# What the Hubbard U does to an energy curve

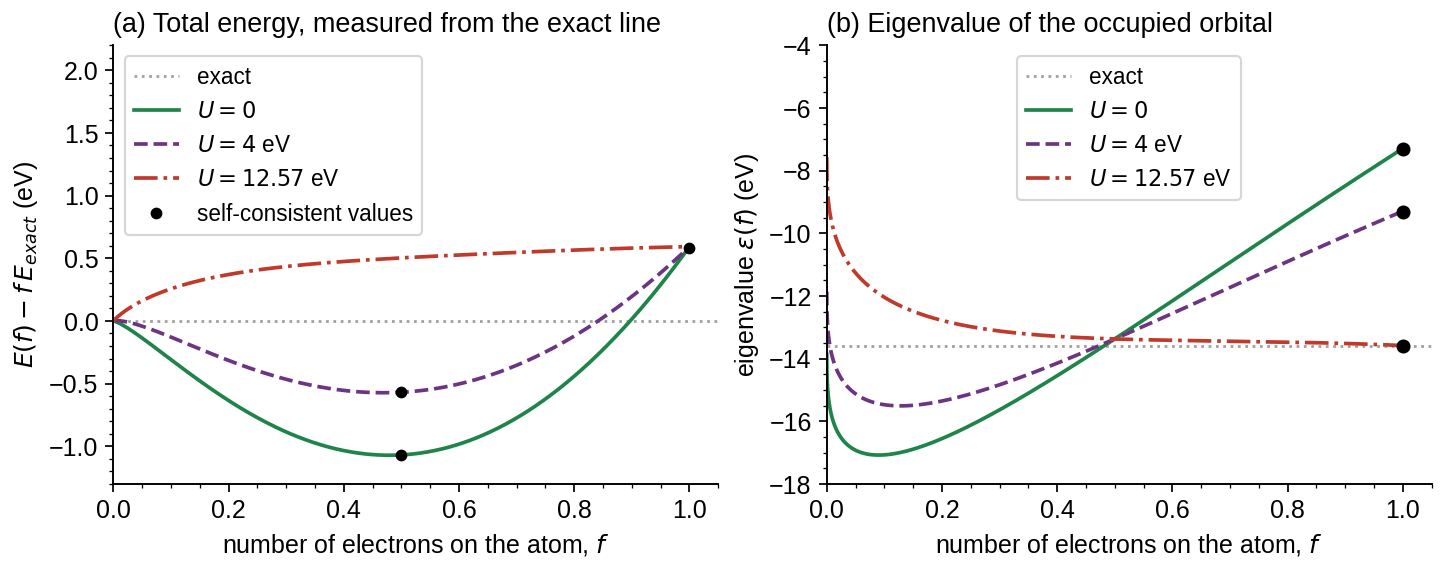

Density-functional calculations often add a "Hubbard U" term to a standard functional. One hydrogen atom, treated in the local spin-density approximation, is enough to show how it works. Let the atom hold a fraction $f$ of an electron. The exact energy $E(f)$ is then a straight line from the bare proton to the full atom, and panel (a) shows each curve's departure from that line. The green curve, without U, sags in the middle: the functional makes fractional charge too cheap.

The correction needs two settings: an orbital whose occupation is counted, and a strength $U$. Here the counted orbital is the occupied one itself, so the added energy is

$$E_U=\frac{U}{2}\,f(1-f).$$

This is a penalty on fractional occupation. It vanishes for an empty and for a full orbital, and is largest, $U/8$, halfway between. For $U=4$ eV that makes 0.5 eV, the distance between the two black dots at $f=0.5$.

Panel (b) shows the orbital's eigenvalue $\varepsilon$, which is the slope $dE/df$. The penalty changes it by

$$\frac{dE_U}{df}=U\left(\tfrac12-f\right).$$

Find the point where the three curves meet. Raising $U$ turns the eigenvalue curve about this pivot, lifting levels that are less than half filled and lowering those that are more than half filled.

This gives a recipe for choosing $U$. At $f=1$ the green curve ends near $-7.3$ eV, while the exact level lies at $-13.6$ eV. The full orbital must drop by 6.3 eV, and it drops by $U/2$, so $U$ must be about 12.6 eV. The red curve uses this value and ends on the dotted line.

Now follow the red curve in (a). It arrives at $f=1$ almost level, as a correct slope requires, but at the same height as the other two. That height is the error of the whole atom's energy, and no value of $U$ in this formula can move it. Subtract it from 13.6 eV and you have the ionisation energy obtained from total energies; the eigenvalue of the same calculation gives 13.6 eV.

Panel (b) shows where the error builds up. The area between the red curve and the dotted line equals the final height in (a), and more than half of it has been collected by $f=0.2$, where the large $U$ has pushed the nearly empty level far too high.

The choice of orbital matters too. If the counted orbital overlaps only partly with the occupied one, its occupation stays fractional even in the full atom, and the penalty raises an energy that is already too high.

*The curves use a single exponential orbital whose width varies with $f$; the black dots are fully self-consistent results.*